# How metal uptake depends on the hydroxyls consumed

A precursor $\mathrm{ML}_n$ reacts with a hydroxylated oxide. The aim is to find the metal uptake from two other surface counts: the ligands retained and the hydroxyls consumed. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

All amounts are numbers per unit surface area, taken after the exposure and after unreacted gas has been purged.

- $N_M$ is the number of metal atoms deposited.
- $N_L$ is the number of ligands retained, whether bound to the metal or to the original surface.
- $N_{OH}$ is the number of hydroxyls consumed: the hydroxyl density before exposure minus that after it.
- $N_{HL}$ is the net number of HL molecules that have left.

The premises are these.

1. Each precursor molecule brings one metal atom and $n$ identical ligands. A ligand stays intact until it leaves as HL, taking up one hydrogen atom from the surface.
2. The surface carries no ligands L before exposure.
3. All hydrogen exchanged with the ligands belongs to surface hydroxyls, one atom per hydroxyl. No molecular water or molecular HL remains adsorbed at the end.
4. HL is the sole reaction product that leaves. Precursor molecules that desorb unreacted are not counted in the uptake.
5. Every retained metal atom has been attached by ligand exchange, by dissociation, or by both.

For titanium tetrachloride on silica, M is Ti, L is Cl and $n=4$. Ligand exchange at a silanol is

$$\mathrm{Si{-}OH + TiCl_4 \rightarrow Si{-}O{-}TiCl_3 + HCl},$$

and dissociation at a siloxane bridge is

$$\mathrm{Si{-}O{-}Si + TiCl_4 \rightarrow Si{-}O{-}TiCl_3 + Si{-}Cl}.$$

## Step 1: count the ligands

**Predict:** $N_M$ metal atoms have been deposited. How many ligands arrived with them, and where can those ligands be now?

By premise 1, $nN_M$ ligands arrived. By premise 2, no others were present. By premise 4, each is either still on the surface or has left as HL. Therefore

$$nN_M=N_L+N_{HL}.$$

Dissociation moves a ligand from the metal to the surface. Both places belong to $N_L$, so this move leaves the balance unchanged.

## Step 2: count the hydrogen

**Predict:** which surface count gives $N_{HL}$?

Each departing HL carries away one hydrogen atom, and by premise 3 that atom came from a hydroxyl. The net loss of hydroxyls therefore equals the net number of HL molecules that left:

$$N_{HL}=N_{OH}.$$

## Step 3: combine the balances

Substituting the second balance into the first gives $nN_M=N_L+N_{OH}$. Division by $n$ yields

$$\boxed{N_M=\frac{N_L+N_{OH}}{n}}$$

The derivation used no reaction rate and no order of events.

## Step 4: check the result event by event

The same law can be tested on the individual events. Besides adsorption, exchange and dissociation, allow a released HL molecule to return and split at an oxygen bridge, which makes one hydroxyl and one surface-bound ligand.

**Predict:** how does each event change $N_M$, $N_L$ and $N_{OH}$? Remember that $N_{OH}$ counts hydroxyls *consumed*, so a newly formed hydroxyl lowers it.

| Event | Number of events | Change in $N_M$ | Change in $N_L$ | Change in $N_{OH}$ |
|---|---:|---:|---:|---:|
| Net adsorption of $\mathrm{ML}_n$ | $a$ | $+1$ | $+n$ | $0$ |
| Ligand exchange | $e$ | $0$ | $-1$ | $+1$ |
| Dissociation | $d$ | $0$ | $0$ | $0$ |
| Return of HL | $r$ | $0$ | $+1$ | $-1$ |

Here adsorption is booked first, and the reaction of the adsorbed molecule is booked as a separate event. Adding the contributions gives

$$N_M=a,\qquad N_L=na-e+r,\qquad N_{OH}=e-r.$$

The sum of the last two is $N_L+N_{OH}=na=nN_M$, in agreement with Step 3. The number $d$ has dropped out, and returning HL cancels between the two terms.

## Step 5: impose the steric limit

Now add a sixth premise: adsorption stops when the retained ligands reach a density $N_L^{\max}$, and this density is the same on all the surfaces compared. The surfaces may differ in how many hydroxyls they lose. Then

$$N_M=\frac{N_L^{\max}}{n}+\frac{1}{n}N_{OH}.$$

This is a straight line in $N_{OH}$, with intercept $N_L^{\max}/n$ and slope $1/n$. For a surface with hydroxyl density $N_{OH}^{0}$ before exposure, $N_{OH}$ cannot exceed $N_{OH}^{0}$.

**Predict:** one hydroxyl can anchor one metal atom. Why, then, is the slope not 1?

Compare two surfaces at the same steric limit. One additional metal atom brings $n$ additional ligands. To keep $N_L$ unchanged, $n$ additional ligands must leave, and this consumes $n$ additional hydroxyls. One additional hydroxyl consumed therefore corresponds to $1/n$ of an additional metal atom.

## Step 6: see what the fixed ligand density does

Suppose that $N_L$ varies with $N_{OH}$. Differentiating the boxed law gives

$$\frac{dN_M}{dN_{OH}}=\frac{1}{n}\left(1+\frac{dN_L}{dN_{OH}}\right).$$

The slope is $1/n$ when the derivative of $N_L$ vanishes, as it does at the fixed steric limit.

**Predict:** what is the slope if, instead, each metal atom loses a fixed average number $f>0$ of ligands as HL?

In that case $N_L=(n-f)N_M$. Inserting this into $nN_M=N_L+N_{OH}$ gives $fN_M=N_{OH}$, or

$$N_M=\frac{N_{OH}}{f}.$$

This line passes through the origin with slope $1/f$. Fixed ligand density and fixed reaction stoichiometry are thus different conditions. Along the steric-limit line the average number of ligands lost per metal atom is

$$f=\frac{N_{OH}}{N_M}=\frac{nN_{OH}}{N_L^{\max}+N_{OH}},\qquad
\frac{df}{dN_{OH}}=\frac{nN_L^{\max}}{\left(N_L^{\max}+N_{OH}\right)^2}>0,$$

so it increases with the hydroxyls consumed.

## Step 7: find when dissociation is required

**Predict:** can the uptake exceed the number of hydroxyls consumed?

Subtract $N_{OH}$ from the steric-limit law:

$$N_M-N_{OH}=\frac{N_L^{\max}-(n-1)N_{OH}}{n}.$$

For $n>1$ this difference is positive when

$$N_{OH}<\frac{N_L^{\max}}{n-1}.$$

Assume now that no HL returns, so $r=0$. Each exchange then consumes one hydroxyl for good, and at most $N_{OH}$ metal atoms can have taken part in an exchange. At least $N_M-N_{OH}$ metal atoms have not. By premise 5, those atoms were attached by dissociation. Below the threshold, reaching the steric limit therefore requires dissociation.

## Numerical illustration: titanium tetrachloride on partly dehydroxylated silica

Consider two model silica surfaces, A and B, with B the more strongly dehydroxylated. Their hydroxyl densities before and after exposure are given data of the exercise. The steric limit is an assumed parameter, $N_L^{\max}=$ 5 nm⁻², the same for both surfaces. No HCl returns. The uptakes below are therefore results of the model.

**Predict:** surface A loses more hydroxyls than surface B. By what fraction of this difference do their titanium uptakes differ?

With $n=4$, the fraction is $1/4$. The full evaluation is as follows, with all densities in nm⁻².

| Quantity | Surface A | Surface B |
|---|---:|---:|
| Hydroxyls before exposure | 2.4 | 1.2 |
| Hydroxyls after exposure | 0.4 | 0.2 |
| Hydroxyls consumed, $N_{OH}$ | 2 | 1 |
| Titanium uptake, $N_M=(N_L^{\max}+N_{OH})/4$ | 1.75 | 1.50 |
| Retained Cl per Ti, $N_L^{\max}/N_M$ | 2.86 | 3.33 |

The uptakes differ by 0.250 nm⁻² and the hydroxyls consumed by 1 nm⁻². Their quotient is 0.250, the slope $1/n$.

The dissociation threshold is $N_L^{\max}/3=$ 1.67 nm⁻². Surface B lies below it, so at least 0.500 nm⁻² of its titanium was attached by dissociation.

$N_{OH}$ is varied along the horizontal axis of the figure, which shows the titanium uptake at the fixed steric limit $N_L^{\max}=$ 5 nm⁻² with $n=$ 4, together with the line $N_M=N_{OH}$. The two lines cross at the dissociation threshold. Surface B lies to its left, where the uptake exceeds the hydroxyls consumed, and surface A lies to its right, where it does not.

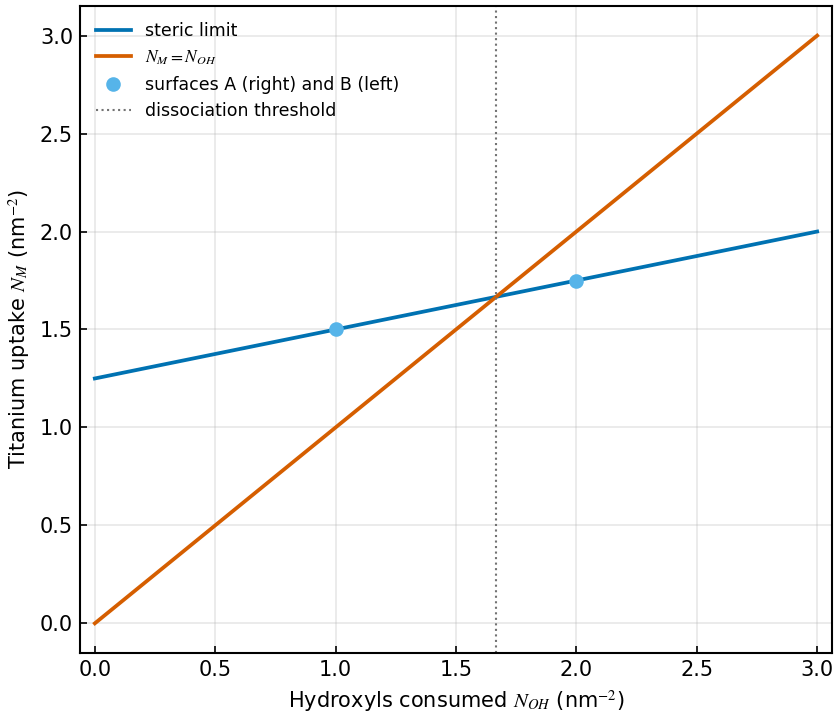

A concrete arrangement confirms the count for surface B. Let every titanium atom be present as $\mathrm{Si{-}O{-}TiCl_3}$, with 1 nm⁻² formed by exchange and 0.500 nm⁻² by dissociation. The titanium atoms then hold 4.50 nm⁻² of chlorine, and the Si–Cl groups hold another 0.500 nm⁻². Together they make 5 nm⁻², which is the assumed steric limit.